# Transfer matrices and the Fabry–Perot composition law

## 1. Premises and conventions

I want the transmission of two scatterers in series in terms of the amplitudes of each, first at a fixed separation and then averaged over the phase of a round trip between them. I start from the stationary wave equation

$$\psi''(x)+q(x)\,\psi(x)=0. \tag{1}$$

The time dependence is $e^{-i\omega\tau}$, with $\tau$ the time and $\omega>0$, so that $e^{ikx}$ with $k>0$ travels to the right. A star denotes the complex conjugate. I adopt two premises.

- **P1.** The function $q$ is real, bounded and piecewise continuous, and $\psi$ and $\psi'$ are continuous everywhere.
- **P2.** The scatterer occupies a finite interval $a\le x\le b$. Outside it $q$ is constant and positive: $q=k_a^2$ for $x<a$ and $q=k_b^2$ for $x>b$, with $k_a,k_b>0$.

Equal asymptotes are the case $k_a=k_b$. I keep the two wave numbers distinct because I shall treat each face of a plate as one scatterer, and a face has different media on its two sides.

For a particle of constant mass $m$ and energy $\hbar\omega$ in a real potential $V(x)$, equation (1) is the Schrödinger equation with $q=2m(\hbar\omega-V)/\hbar^2$.

For light I take normal incidence on a linear, isotropic, nonmagnetic medium with a real refractive index $n(x)$ and no free charges or currents. With the electric field along $y$ and the magnetic field along $z$, the laws of Faraday and Ampère–Maxwell read

$$E_y'=i\omega B_z,\qquad B_z'=\frac{i\omega n^2}{c^2}E_y .$$

Eliminating $B_z$ gives (1) with $\psi=E_y$ and $q=n^2\omega^2/c^2$. The tangential fields $E_y$ and $B_z$ are continuous at an interface, which supplies the continuity demanded in P1.

## 2. Amplitudes and the conserved current

I write the solution outside the scatterer as

$$\psi(x)=\begin{cases}k_a^{-1/2}\left[A\,e^{ik_a(x-a)}+B\,e^{-ik_a(x-a)}\right], & x\le a,\\[4pt] k_b^{-1/2}\left[C\,e^{ik_b(x-b)}+D\,e^{-ik_b(x-b)}\right], & x\ge b.\end{cases} \tag{2}$$

This fixes two conventions: the phases on each side are referred to the nearer edge of the scatterer, and each wave carries the factor $k^{-1/2}$ of its own medium.

Next I define $J=\operatorname{Im}(\psi^*\psi')$. The probability current of the particle is $\hbar J/m$, and the time-averaged Poynting flux of the light is $J/(2\mu_0\omega)$. Because $q$ is real, (1) gives

$$J'=\operatorname{Im}\left(|\psi'|^2-q|\psi|^2\right)=0 .$$

On the left, with $\theta=k_a(x-a)$, I find from (2)

$$\psi^*\psi'=i\left(|A|^2-|B|^2\right)+i\left(AB^*e^{2i\theta}-A^*B\,e^{-2i\theta}\right).$$

The last bracket is a number minus its conjugate, so $i$ times it is real and drops out of $J$. The same calculation holds on the right. Since $J$ is continuous and has zero derivative,

$$J=|A|^2-|B|^2=|C|^2-|D|^2. \tag{3}$$

With the normalisation (2), the squared modulus of each amplitude is therefore the current carried by that wave.

## 3. The transfer matrix lies in SU(1,1)

I define the transfer matrix $M$ as the map from the left amplitudes to the right ones:

$$\begin{pmatrix}C\\D\end{pmatrix}=M\begin{pmatrix}A\\B\end{pmatrix}.$$

To construct it, I take the solutions $u$ and $v$ of (1) with $u(a)=1$, $u'(a)=0$ and $v(a)=0$, $v'(a)=1$. Under P1 the existence and uniqueness theorem for linear differential equations provides them, and they are real because the equation and the initial values are real. Any solution is $\psi=\psi(a)\,u+\psi'(a)\,v$, so

$$\begin{pmatrix}\psi(b)\\ \psi'(b)\end{pmatrix}=F\begin{pmatrix}\psi(a)\\ \psi'(a)\end{pmatrix},\qquad F=\begin{pmatrix}u(b)&v(b)\\u'(b)&v'(b)\end{pmatrix}.$$

The Wronskian $uv'-u'v$ has the derivative $uv''-u''v=-quv+quv=0$ and equals 1 at $x=a$. Hence $F$ is a real matrix with $\det F=1$.

At either edge, (2) converts the pair of amplitudes into the pair $(\psi,\psi')$ through the matrix

$$W(k)=\begin{pmatrix}k^{-1/2}&k^{-1/2}\\ ik^{1/2}&-ik^{1/2}\end{pmatrix},\qquad W(k)^{-1}=\frac12\begin{pmatrix}k^{1/2}&-ik^{-1/2}\\ k^{1/2}&ik^{-1/2}\end{pmatrix}. \tag{4}$$

I convert at $a$, carry the solution across with $F$, and convert back at $b$:

$$M=W(k_b)^{-1}\,F\,W(k_a). \tag{5}$$

With the abbreviations $\gamma=\sqrt{k_b/k_a}$ and $\kappa=\sqrt{k_ak_b}$, the multiplication gives the first row $M_{11}=\alpha$, $M_{12}=\beta$, where

$$\begin{aligned}\alpha&=\frac12\left[\gamma F_{11}+\frac{F_{22}}{\gamma}+i\left(\kappa F_{12}-\frac{F_{21}}{\kappa}\right)\right],\\ \beta&=\frac12\left[\gamma F_{11}-\frac{F_{22}}{\gamma}-i\left(\kappa F_{12}+\frac{F_{21}}{\kappa}\right)\right].\end{aligned} \tag{6}$$

The second row of $W^{-1}$ is the conjugate of its first row, the second column of $W$ is the conjugate of its first column, and $F$ is real. It follows that $M_{22}=\alpha^*$ and $M_{21}=\beta^*$.

In $|\alpha|^2-|\beta|^2$ the squared real parts differ by $F_{11}F_{22}$ and the squared imaginary parts by $-F_{12}F_{21}$. Their sum is $\det F=1$, and so

$$M=\begin{pmatrix}\alpha&\beta\\ \beta^*&\alpha^*\end{pmatrix},\qquad \det M=|\alpha|^2-|\beta|^2=1. \tag{7}$$

The group SU(1,1) consists of the complex $2\times2$ matrices of unit determinant that satisfy $M^\dagger\sigma M=\sigma$, with $\sigma=\operatorname{diag}(1,-1)$. For the matrix (7) I obtain

$$M^\dagger\sigma M=\begin{pmatrix}|\alpha|^2-|\beta|^2&\alpha^*\beta-\beta\alpha^*\\ \beta^*\alpha-\alpha\beta^*&|\beta|^2-|\alpha|^2\end{pmatrix}=\sigma ,$$

which is the conservation law (3) in matrix form. Thus $M$ belongs to SU(1,1) for equal asymptotes and, thanks to the factors $k^{-1/2}$ in (2), for unequal ones as well. Determinants multiply, and $(M_2M_1)^\dagger\sigma M_2M_1=M_1^\dagger\sigma M_1=\sigma$, so a product of transfer matrices stays in the group.

## 4. The entries as scattering amplitudes

The upright subscripts L and R will name the side from which the incident wave comes. By (7), $|\alpha|\ge1$, so I may divide by $\alpha^*$.

For incidence from the left I set $(A,B,C,D)=(1,r_{\rm L},t_{\rm L},0)$. The second row of $M$ gives $0=\beta^*+\alpha^*r_{\rm L}$, which determines $r_{\rm L}$. The first row then gives

$$t_{\rm L}=\alpha+\beta r_{\rm L}=\frac{|\alpha|^2-|\beta|^2}{\alpha^*}=\frac1{\alpha^*}.$$

For incidence from the right I set $(A,B,C,D)=(0,t_{\rm R},r_{\rm R},1)$. The second row gives $1=\alpha^*t_{\rm R}$ and the first gives $r_{\rm R}=\beta t_{\rm R}$. The two transmission amplitudes are equal, whatever the shape of the scatterer, and I call both $t$:

$$t=\frac1{\alpha^*},\qquad r_{\rm L}=-\frac{\beta^*}{\alpha^*},\qquad r_{\rm R}=\frac{\beta}{\alpha^*}. \tag{8}$$

Solving for the entries, I arrive at

$$\boxed{M=\begin{pmatrix}1/t^*&r_{\rm R}/t\\ -r_{\rm L}/t&1/t\end{pmatrix}.} \tag{9}$$

The two reflection amplitudes have the same modulus, $|\beta|/|\alpha|$. The transmittance $T=|t|^2$ and the reflectance $R=|r_{\rm L}|^2=|r_{\rm R}|^2$ are ratios of currents, and (7) and (8) give

$$T=\frac1{|\alpha|^2}>0,\qquad R+T=1,\qquad \frac{1-T}{T}=|\beta|^2. \tag{10}$$

The phases are linked too. The off-diagonal entries of (9) are conjugates of each other, and its determinant $1/(tt^*)+r_{\rm L}r_{\rm R}/t^2$ equals 1. These two facts give, in turn,

$$r_{\rm R}=-r_{\rm L}^*\,\frac{t}{t^*},\qquad \frac{t}{t^*}=t^2-r_{\rm L}r_{\rm R}. \tag{11}$$

## 5. Two scatterers in series

I place scatterer 1 on $[a_1,b_1]$ and scatterer 2 on $[a_2,b_2]$, each satisfying P1 and P2. Between them lies a gap of length $L=a_2-b_1\ge0$ in which $q=k^2$ with $k>0$. The matrix $M_1$ is computed with $k$ as its right-hand wave number and $M_2$ with $k$ as its left-hand one. Each is referred to the edges of its own scatterer, so neither depends on $L$.

In the gap the same wave has two descriptions, one referred to $b_1$ and the other to $a_2$. Since $e^{\pm ik(x-b_1)}=e^{\pm ikL}e^{\pm ik(x-a_2)}$, the amplitudes are related by $A_2=e^{ikL}C_1$ and $B_2=e^{-ikL}D_1$. The matrix of the pair, referred to the outer edges $a_1$ and $b_2$, is therefore

$$M=M_2\begin{pmatrix}e^{ikL}&0\\0&e^{-ikL}\end{pmatrix}M_1. \tag{12}$$

The middle factor has the form (7), so all three factors belong to SU(1,1). The pair itself satisfies P1 and P2, and I can read its amplitudes from (9). Inserting (9) for each scatterer, I find the second row of the product:

$$M_{22}=\frac{e^{-ikL}-r_{1\rm R}\,r_{2\rm L}\,e^{ikL}}{t_1t_2},\qquad M_{21}=-\frac{r_{2\rm L}\,e^{ikL}}{t_1^*\,t_2}-\frac{r_{1\rm L}\,e^{-ikL}}{t_1t_2}.$$

The transmission amplitude of the pair is $1/M_{22}$. Multiplying numerator and denominator by $e^{ikL}$ gives the Fabry–Perot composition law,

$$\boxed{t=\frac{t_1t_2\,e^{ikL}}{1-r_{1\rm R}\,r_{2\rm L}\,e^{2ikL}}.} \tag{13}$$

The reflection amplitudes that enter are the two seen from inside the gap. I abbreviate the round-trip factor as $z=r_{1\rm R}r_{2\rm L}e^{2ikL}$. By (10) both reflectances are below 1, so $|z|=\sqrt{R_1R_2}<1$ and the denominator cannot vanish.

For the reflection amplitude I use $r_{\rm L}=-tM_{21}$ and then the second relation in (11) for scatterer 1:

$$r_{\rm L}=\frac{r_{1\rm L}+(t_1/t_1^*)\,r_{2\rm L}\,e^{2ikL}}{1-z}=r_{1\rm L}+\frac{t_1^2\,r_{2\rm L}\,e^{2ikL}}{1-z}. \tag{14}$$

Because $|z|<1$, I can expand (13) as an absolutely convergent geometric series,

$$t=t_1\,e^{ikL}\,t_2\sum_{p=0}^{\infty}z^p .$$

Term $p$ is the amplitude of a wave that passes scatterer 1, crosses the gap, makes $p$ further round trips, and leaves through scatterer 2. The matrix product thus sums the multiple reflections to all orders.

## 6. Transmittance at a fixed phase

I write $z=\rho e^{i\varphi}$, with

$$\rho=\sqrt{R_1R_2},\qquad \varphi=2kL+\arg r_{1\rm R}+\arg r_{2\rm L}.$$

The angle $\varphi$ is the round-trip phase. If either reflectance vanishes, then $\rho=0$ and any value of $\varphi$ serves. The squared modulus of (13) is

$$T(\varphi)=\frac{T_1T_2}{1+\rho^2-2\rho\cos\varphi}. \tag{15}$$

For $\rho>0$ the maxima lie at even multiples of $\pi$ and the minima at odd multiples:

$$T_{\max}=\frac{T_1T_2}{(1-\rho)^2},\qquad T_{\min}=\frac{T_1T_2}{(1+\rho)^2}. \tag{16}$$

Substituting $T_1=1-R_1$ and $T_2=1-R_2$, I find

$$(1-\rho)^2-T_1T_2=R_1+R_2-2\sqrt{R_1R_2}=\left(\sqrt{R_1}-\sqrt{R_2}\right)^2 .$$

Hence $T_{\max}=1$ if $R_1=R_2$, however strongly each scatterer reflects, and $T_{\max}<1$ otherwise. At a fixed frequency, $T$ is periodic in $L$ with the period $\pi/k$.

## 7. Averaging over the round-trip phase

The average needs a third premise.

- **P3.** I consider an ensemble of pairs with the same $T_1$ and $T_2$ and the same incident current, in which $\varphi$ is distributed uniformly over an interval of length $2\pi$. Angle brackets denote the mean over this ensemble.

Spreading $L$ uniformly over one period $\pi/k$ at a fixed frequency realises P3, because the amplitudes of the separate scatterers do not depend on $L$.

To find the mean I multiply the geometric series by its conjugate:

$$\frac1{|1-z|^2}=\sum_{p=0}^\infty\sum_{p'=0}^\infty\rho^{\,p+p'}e^{i(p-p')\varphi}.$$

Absolute convergence lets me collect the terms with a fixed difference $j=p-p'$. Their coefficients add up to $\rho^{|j|}(1+\rho^2+\rho^4+\dots)=\rho^{|j|}/(1-\rho^2)$. Pairing $j$ with $-j$ then gives the Fourier series

$$T(\varphi)=\frac{T_1T_2}{1-R_1R_2}\left[1+2\sum_{j=1}^\infty\rho^{\,j}\cos j\varphi\right]. \tag{17}$$

The series converges uniformly, since its terms are bounded by $\rho^j$, so I may integrate it term by term. Each cosine has zero mean under P3, which leaves

$$\langle T\rangle=\frac{T_1T_2}{1-R_1R_2}. \tag{18}$$

The surviving terms are those with $p=p'$, namely $T_1T_2\sum_p(R_1R_2)^p$. Averaging over the phase is therefore equivalent to adding the currents of the multiply reflected waves in place of their amplitudes. Comparison with (16) also shows that $\langle T\rangle=\sqrt{T_{\max}T_{\min}}$.

Now I form the ratio of mean reflectance to mean transmittance. From (18),

$$\frac{1-\langle T\rangle}{\langle T\rangle}=\frac{1-R_1R_2-T_1T_2}{T_1T_2}.$$

The numerator is $R_1+R_2-2R_1R_2$, which I regroup as $R_1T_2+R_2T_1$. Dividing each term by $T_1T_2$ gives the addition law

$$\boxed{\frac{1-\langle T\rangle}{\langle T\rangle}=\frac{1-T_1}{T_1}+\frac{1-T_2}{T_2}.} \tag{19}$$

It holds under P1 to P3 for any strengths of the two scatterers.

The order of the operations matters: in (19) I average $T$ first and form the ratio afterwards. To average the ratio itself, I note from (15) that $1/T$ is linear in $\cos\varphi$, so $\langle1/T\rangle=(1+R_1R_2)/(T_1T_2)$. Using $1+R_1R_2-T_1T_2=R_1+R_2$, I get

$$\left\langle\frac{1-T}{T}\right\rangle=\frac{R_1+R_2}{T_1T_2}=\frac{R_1}{T_1}+\frac{R_2}{T_2}+2\,\frac{R_1R_2}{T_1T_2}. \tag{20}$$

This exceeds (19) by the last term whenever both scatterers reflect.

### A spread of lengths that is not a whole period

I now replace P3 by a uniform spread of $L$ over an interval of width $\Delta L$ centred on $L_0$, with $0<\Delta L\le2L_0$. The phase then covers an interval of width $\Delta=2k\,\Delta L$ about its central value $\varphi_0$. The mean of $\cos j\varphi$ over this interval is $\cos(j\varphi_0)\sin(j\Delta/2)/(j\Delta/2)$, and (17) gives the mean transmittance

$$T_\Delta=\langle T\rangle\left[1+2\sum_{j=1}^\infty\rho^{\,j}\cos(j\varphi_0)\,\frac{\sin(j\Delta/2)}{j\Delta/2}\right]. \tag{21}$$

When $\Delta$ is a multiple of $2\pi$ the sines vanish and I recover (18). For any other width I bound the moduli of the sine and cosine by 1 and use $\sum_{j\ge1}\rho^j/j=-\ln(1-\rho)$:

$$\left|\frac{T_\Delta}{\langle T\rangle}-1\right|\le-\frac4\Delta\ln(1-\rho). \tag{22}$$

The bound falls as $1/\Delta$ and does not depend on the central phase.

## 8. A plate as two steps

An abrupt step is a scatterer with $a=b$, for which $F$ is the unit matrix. Equation (6) then gives $\alpha=(k_a+k_b)/(2\kappa)$ and $\beta=(k_b-k_a)/(2\kappa)$, and (8) gives

$$t=\frac{2\sqrt{k_ak_b}}{k_a+k_b},\qquad r_{\rm L}=-r_{\rm R}=\frac{k_a-k_b}{k_a+k_b}. \tag{23}$$

I take a plate of thickness $L$ and real index $n>1$ in a medium of index 1, lit at the vacuum wavelength $\lambda$. The wave number is $k_0=2\pi/\lambda$ outside and $k=nk_0$ inside. The first face is a step from $k_0$ to $nk_0$, the second is the reverse step, and the interior of the plate is the gap. From (23),

$$t_1=t_2=\frac{2\sqrt n}{n+1},\qquad r_{1\rm R}=r_{2\rm L}=-r_{1\rm L}=\frac{n-1}{n+1}. \tag{24}$$

Both internal reflection amplitudes are positive, so $\varphi=4\pi nL/\lambda$ and $\rho=R_1=R_2$. With $\delta=kL=\varphi/2$, the composition law (13) becomes

$$t=\frac{4n}{(n+1)^2e^{-i\delta}-(n-1)^2e^{i\delta}}=\frac1{\cos\delta-\frac i2\left(n+\frac1n\right)\sin\delta}. \tag{25}$$

I check this by treating the whole plate as one scatterer with equal asymptotes $k_a=k_b=k_0$. Inside it $u=\cos k(x-a)$ and $v=k^{-1}\sin k(x-a)$, so that $F_{11}=F_{22}=\cos\delta$, $F_{12}=k^{-1}\sin\delta$ and $F_{21}=-k\sin\delta$. Equation (6), with $\gamma=1$ and $\kappa=k_0$, yields

$$\alpha=\cos\delta+\frac i2\left(n+\frac1n\right)\sin\delta,\qquad \beta=\frac i2\left(n-\frac1n\right)\sin\delta ,$$

and $t=1/\alpha^*$ reproduces (25).

Each face has $(1-T_1)/T_1=(n-1)^2/(4n)$. The addition law (19) doubles this ratio, and together with (16) I obtain

$$\langle T\rangle=\frac{2n}{n^2+1},\qquad T_{\max}=1,\qquad T_{\min}=\frac{4n^2}{(n^2+1)^2}. \tag{26}$$

## 9. Numerical illustration: a model silica plate in air

I model a fused-silica plate, such as an uncoated photomask substrate, as a lossless slab with plane parallel faces. I give it an assumed index $n$ = 1.46 and give the air an assumed index of 1, so the numbers below are those of this model. A monochromatic plane wave with $\lambda$ = 633 nm arrives at normal incidence, and the nominal thickness is $L_0$ = 1 mm.

By (24), each face has an internal reflection amplitude of 0.1870 and a transmission amplitude of 0.9824. These give $R_1=R_2$ = 0.03497 and $T_1=T_2$ = 0.9650. The transmittance repeats when the thickness changes by $\lambda/(2n)$ = 216.8 nm, and by (26) it swings between 1 and $T_{\min}$ = 0.8694.

I follow the fringe by increasing the thickness in steps of 50 nm, taking $T$ from (15) and $R=|r_{\rm L}|^2$ separately from (14).

| $L-L_0$ (nm) | $\varphi/2\pi$ | $T$ | $R$ |
|---|---|---|---|
| 0 | 4612.954 | 0.9969 | 0.0031 |
| 50 | 4613.185 | 0.9568 | 0.0432 |
| 100 | 4613.415 | 0.8773 | 0.1227 |
| 150 | 4613.646 | 0.8923 | 0.1077 |
| 200 | 4613.877 | 0.9790 | 0.0210 |

In each row $R+T=1$, as (10) requires of the pair.

For the phase average, each face contributes $(1-T_1)/T_1$ = 0.03623. The addition law (19) gives $(1-\langle T\rangle)/\langle T\rangle$ = 0.07247, and hence $\langle T\rangle$ = 0.9324. The wave that crosses without any reflection carries $T_1T_2$ = 0.9313 of the incident current, and the waves that make one or more round trips supply the remaining 0.00114. Averaging the ratio itself by (20) gives the larger value 0.07509.

Finally I take an ensemble of plates whose thicknesses are spread uniformly over $\Delta L$ = 1000 nm about $L_0$, which covers 4.61 periods. Equation (21) gives $T_\Delta$ = 0.9364. This differs from $\langle T\rangle$ by 0.43 percent, within the bound of 0.49 percent set by (22). To within that bound on the transmittance, the ensemble of model plates transmits the fraction $2n/(n^2+1)$ = 0.9324 of the incident light.

The plot below shows $T_\Delta$ from (21) against the spread $\Delta L$, between the limits set by (22), with $n$ = 1.46, $\lambda$ = 633 nm and $L_0$ = 1 mm held fixed. The mean transmittance oscillates about $\langle T\rangle$ and crosses it whenever $\Delta L$ is a whole number of periods of 216.8 nm. For this central thickness the swings come close to the limits, which narrow as $1/\Delta L$.

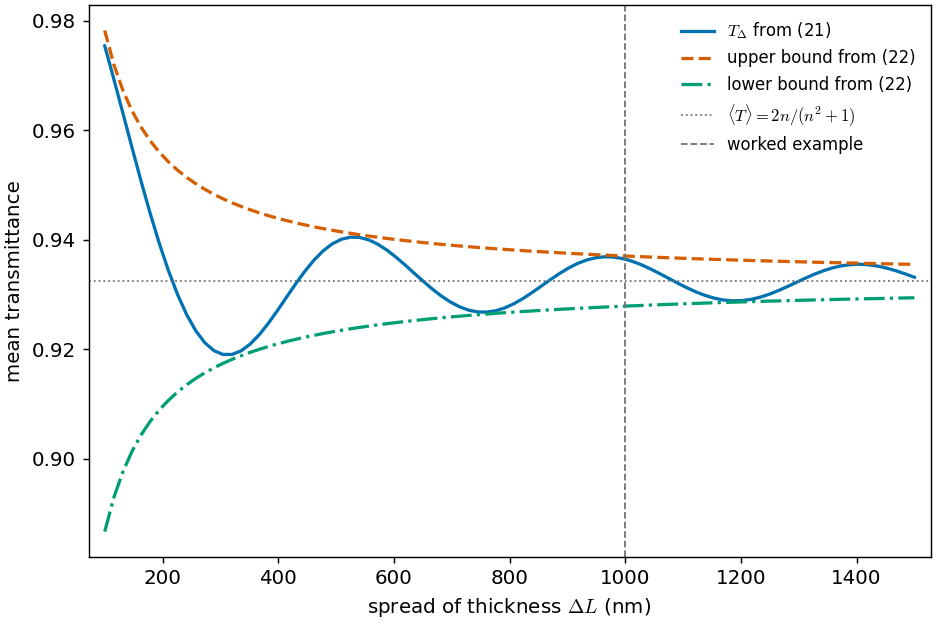

